Dear colleague,

The ground-state hyperfine splitting of positronium differs from that of muonium in two ways: the mass ratio is 1, and the pair can annihilate virtually. I separate the two effects by treating the mass ratio as a variable and adding annihilation afterwards.

\textbf{Conventions.} I use $\hbar=c=1$ and $\alpha=e^2/4\pi$. The electron has mass $m$, its positively charged partner is a point Dirac lepton of mass $M=\rho m$, and $m_r=mM/(m+M)$. The splitting is $\Delta E=E(1\,^3S_1)-E(1\,^1S_0)$, real part, kept through order $m\alpha^5$ in pure QED. Frequencies are $\Delta E/h$.

\textbf{1. Dimensional analysis}

A contact interaction $g\,\delta^3(\mathbf r)$ needs $g$ of dimension (mass)$^{-2}$, and shifts the $1S$ level by $g|\psi(0)|^2$ with $|\psi(0)|^2=(m_r\alpha)^3/\pi$. Exchange of a magnetic photon supplies $g\propto\alpha/(mM)$; annihilation into one photon supplies $g\propto\alpha/m^2$. Both give $\alpha^4$ times a mass. The dimensionless factors come from
\begin{equation}
H_F=\frac{2\pi\alpha}{3mM}\,\boldsymbol\sigma_1\!\cdot\!\boldsymbol\sigma_2\,\delta^3(\mathbf r),\qquad
H_A=\frac{\pi\alpha}{2m^2}\,(3+\boldsymbol\sigma_1\!\cdot\!\boldsymbol\sigma_2)\,\delta^3(\mathbf r).
\end{equation}
The first is the contact energy of two Dirac moments of opposite charge. For the second, the virtual photon has energy $2m$ and zero momentum, so its propagator gives $+e^2/4m^2$. The spatial annihilation currents, summed over three directions, give the spin operator $(3+\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2)/2$, which vanishes in the singlet and equals 2 in the triplet.

Since $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2$ is 1 in the triplet and $-3$ in the singlet,
\begin{equation}
\Delta E_F=\frac{8\alpha^4m_r^3}{3mM}=\frac83\,m\alpha^4\frac{\rho^2}{(1+\rho)^3},\qquad
\Delta E_A=\frac{m\alpha^4}{4}\quad(\text{positronium}).
\end{equation}
At $\rho=1$ the first is $m\alpha^4/3$, so positronium starts from $\tfrac{7}{12}m\alpha^4$.

\textbf{2. Exchange at the next order}

Schwinger's moment $\alpha/2\pi$ for each lepton multiplies $\Delta E_F$ by $1+\alpha/\pi$. Two-photon exchange adds a recoil term. At threshold the spin-dependent part of each lepton line is antisymmetric in the photon indices. Adding the direct and crossed graphs, rotating to Euclidean $k_4$ and averaging over the directions of $\mathbf k$ gives, relative to $\Delta E_F$,
\begin{equation}
C\!\int\! d^3k\,dk_4\left[\frac{k_4^2+\frac23\mathbf k^2}{(K^4+4m^2k_4^2)(K^4+4M^2k_4^2)}-\frac{\frac23\mathbf k^2}{(\mathbf k^4+4m^2k_4^2)(\mathbf k^4+4M^2k_4^2)}\right],
\end{equation}
with $K^2=\mathbf k^2+k_4^2$. The subtraction is the iteration of $H_F$ with the Coulomb potential, which $\psi(0)$ already contains. Its $k_4$ integral is $\pi/[3(m+M)\mathbf k^4]$; equating $C$ times this to the nonrelativistic integrand $16\pi\alpha m_r/[(2\pi)^3\mathbf k^4]$ fixes $C=6\alpha mM/\pi^3$.

Set $k_4=|\mathbf k|y$ and integrate over $|\mathbf k|$ first. This yields $\ln(M/m)/[4(M^2-m^2)]$ times a function of $y$, with
\begin{equation}
\int_{-\infty}^{\infty}\!dy\left[\frac{1}{3(1+y^2)^2}-\frac{2}{3(1+y^2)}\right]=-\frac{\pi}{2}.
\end{equation}
With the factor $4\pi$ from the directions of $\mathbf k$, the exchange splitting is
\begin{equation}
\Delta E_{\rm ex}=\Delta E_F\left[1+\frac{\alpha}{\pi}K_\rho\right],\qquad K_\rho=1-\frac{3\rho\ln\rho}{\rho^2-1}.
\end{equation}

\textbf{3. Regimes of the mass ratio}

\emph{Nearly equal masses.} Put $\rho=e^\eta$. Then $\rho\ln\rho/(\rho^2-1)=\eta/(2\sinh\eta)$, and
\begin{equation}
\Delta E_F=\frac{m\alpha^4}{3}\left(1+\frac\eta2-\frac{\eta^2}{4}+\dots\right),\qquad K_\rho=-\frac12+\frac{\eta^2}{4}+\dots
\end{equation}
At equal masses recoil outweighs the two anomalous moments and the correction is negative.

\emph{Heavy partner.} For $\rho\to\infty$,
\begin{equation}
\Delta E_{\rm ex}=\frac{8m\alpha^4}{3\rho}\left[1-\frac3\rho+\frac\alpha\pi-\frac{3\alpha\ln\rho}{\pi\rho}+\dots\right].
\end{equation}
The $1/\rho$ is the partner's magnetic moment, $-3/\rho$ is the reduced mass in $|\psi(0)|^2$, and $\alpha/\pi$ is the pair of anomalous moments.

\emph{Light partner.} For $\rho\to0$, $\Delta E_F\to\frac83\alpha^4M^2/m$: the same law with the two leptons interchanged.

Three crossovers occur at $\rho>1$.

(a) At fixed $m$, the logarithmic slope is
\begin{equation}
\frac{d\ln\Delta E_F}{d\ln\rho}=\frac{2-\rho}{1+\rho}.
\end{equation}
It is $\frac12$ at $\rho=1$, vanishes at $\rho=2$, and tends to $-1$. The maximum is $\frac{32}{81}m\alpha^4$.

(b) $K_\rho$ changes sign where $\sinh\eta=\frac32\eta$, that is at $\rho=5.06$. Recoil wins below this ratio for $\rho\ge1$, the anomalous moments above it.

(c) The leading terms $3/\rho$ and $\alpha/\pi$ are equal at $\rho=3\pi/\alpha=1292$. Below this ratio the larger correction to the static law is the reduced mass.

\textbf{4. Annihilation at the next order}

Annihilation does not switch on gradually as $\rho\to1$. It requires a lepton and its own antilepton; in pure QED, conservation of each lepton flavour forbids it in muonium. For positronium three terms enter.

\emph{Vertex.} At $q^2=4m^2$ with the pair at rest, the annihilation current is multiplied by $F_1+F_2$. Give the photon a mass $\lambda m$. The one-loop form factors, renormalised on shell, combine in Feynman parameters to $1+(\alpha/2\pi)V$, where
\begin{equation}
\begin{aligned}
V=\int_0^1\!dw\int_{-1}^{1}\!du\,\frac w2\Big[&-\ln u^2+\frac{2-w^2u^2}{w^2u^2+\lambda^2(1-w)}\\
&+\frac{2-2w-w^2}{w^2+\lambda^2(1-w)}\Big]=\frac{2\pi}{\lambda}-4+\dots
\end{aligned}
\end{equation}
as $\lambda\to0$. The term $2\pi/\lambda$ gives $\alpha/\lambda$, the first-order enhancement of $\psi(0)$ by the Yukawa attraction $-\alpha e^{-\lambda mr}/r$. The bound-state $\psi(0)$ already contains this attraction, so it is removed. The remaining factor $1-2\alpha/\pi$ occurs at both vertices, and $\Delta E_A$ changes by the relative amount $-4\alpha/\pi$.

\emph{Vacuum polarisation.} The photon propagator at $q^2=4m^2$ gains the relative correction
\begin{equation}
\frac{2\alpha}{\pi}\int_0^1dx\,x(1-x)\ln(1-2x)^2=-\frac{8\alpha}{9\pi}.
\end{equation}

\emph{Two photons.} Charge conjugation lets the singlet, but not the triplet, pass through two photons. With $p=(m,\mathbf 0)$, the singlet shift is proportional to
\begin{equation}
i\int d^4k\,\frac{\mathbf k^2}{(k^2-m^2)^2\,(p+k)^2\,(p-k)^2}.
\end{equation}
Closing the $k_0$ contour and writing $t=|\mathbf k|/m$ leaves
\begin{equation}
\delta E_s=N\int_0^\infty\!dt\left[\frac{t}{1-t^2+i0}+\frac{t^2}{(1+t^2)^{3/2}}\right]=N\left(\ln2-1-\frac{i\pi}{2}\right).
\end{equation}
Dirac's rate for annihilation at rest gives the singlet width $\Gamma=4\pi\alpha^2|\psi(0)|^2/m^2=m\alpha^5/2$. Since ${\rm Im}\,\delta E_s=-\Gamma/2$, one has $N=m\alpha^5/2\pi$. The singlet moves down, which raises the splitting by $(m\alpha^5/2\pi)(1-\ln2)$.

In units of $m\alpha^5/\pi$ the five terms (moments, recoil, vertices, polarisation, two photons) add to
\begin{equation}
\frac13-\frac12-1-\frac29+\frac{1-\ln2}{2}=-\left(\frac89+\frac{\ln2}{2}\right).
\end{equation}
Hence
\begin{equation}
\Delta E_{\rm Ps}=m\alpha^4\left[\frac13+\frac14-\frac\alpha\pi\left(\frac89+\frac{\ln2}{2}\right)\right].
\end{equation}

\textbf{5. Regimes of the coupling}

Write the result as $\frac{7}{12}m\alpha^4(1-\alpha/\alpha_0)$. Then
\begin{equation}
\alpha_0=\frac{7\pi}{12}\left(\frac89+\frac{\ln2}{2}\right)^{-1}=1.48.
\end{equation}
For $\alpha\ll\alpha_0$ the splitting follows $\alpha^4$, with relative correction $-\alpha/\alpha_0$. At $\alpha=\alpha_0$ the two retained terms cancel. This marks the crossover of the truncated polynomial; the derivation assumed small $\alpha$, so it makes no prediction for the splitting there. The local exponent of the polynomial is
\begin{equation}
\frac{d\ln\Delta E_{\rm Ps}}{d\ln\alpha}=4-\frac{\alpha/\alpha_0}{1-\alpha/\alpha_0},
\end{equation}
which is $3.9951$ at the physical coupling. For exchange alone at fixed $\rho$ it is $4+(\alpha K_\rho/\pi)/(1+\alpha K_\rho/\pi)$.

\textbf{6. Numbers for the comparison}

For muonium I take a model with an assumed mass ratio $\rho=207$. Its entries are the model's values. The common scale is $m\alpha^4/h=350.377$ GHz.

\begin{center}
\begin{tabular}{lrr}
Contribution (GHz) & Positronium & Muonium model\\ \hline
Exchange, leading & 116.792 & 4.449\\
Annihilation, leading & 87.594 & 0\\
Exchange, next order & $-$0.1356 & $+$0.0095\\
Annihilation, next order & $-$0.8699 & 0\\ \hline
Sum & 203.381 & 4.458
\end{tabular}
\end{center}

The leading positronium value of 204.39 GHz is lowered by 1.005 GHz, or 0.492\%. In the muonium model the corresponding correction is positive and amounts to 0.214\%. The signs are already opposite for exchange alone: the model lies above crossover (b), so its anomalous moments outweigh recoil, while at $\rho=1$ recoil wins. Annihilation, absent from the model, enlarges the positronium reduction and supplies 86.5\% of it.

The model also lies below crossover (c), so the reduced mass corrects its static $1/\rho$ law more than the anomalous moments do. Its exponent in $\alpha$ is 4.0021, slightly above 4, while that of positronium is slightly below.

To isolate annihilation, subtract from the positronium splitting the exchange formula at $\rho=1$:
\begin{equation}
\Delta E_{\rm Ps}-\Delta E_{\rm ex}(\rho=1)=\frac{m\alpha^4}{4}\left[1-\frac\alpha\pi\left(\frac{26}{9}+2\ln2\right)\right].
\end{equation}
This difference is 86.724 GHz, the part of the positronium splitting that has no counterpart in muonium.

The mass ratio $\rho$ is varied at fixed $m$ and $\alpha$ in the figure, which shows the leading exchange splitting $\Delta E_F$ and its static law $8m\alpha^4/(3\rho)$ in units of $m\alpha^4$. The exchange curve passes its maximum at $\rho=2$ and has nearly joined the static law at the ratio of the muonium model. The complete positronium splitting, a single point at $\rho=1$, stands well above the curve because of annihilation.

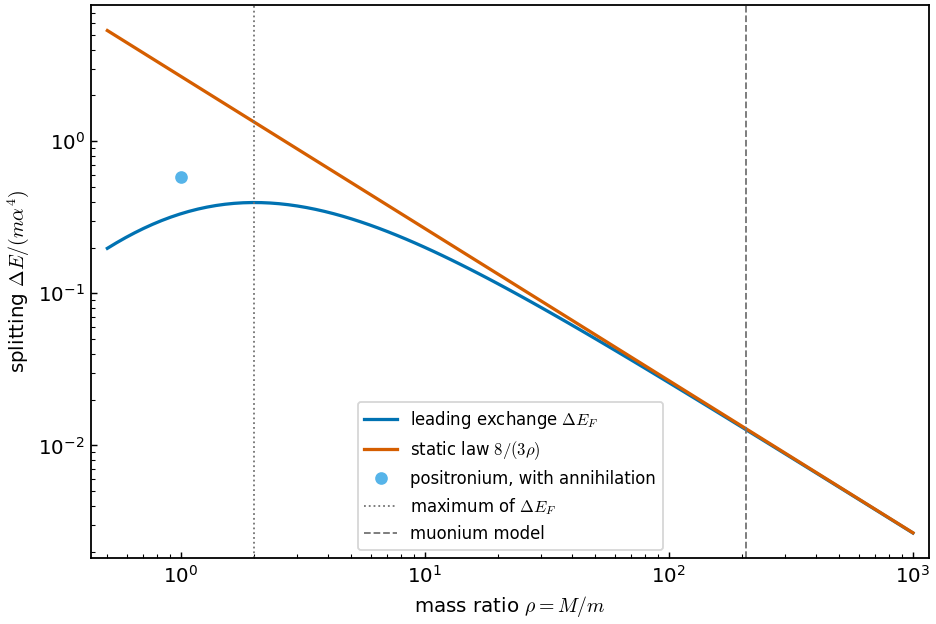

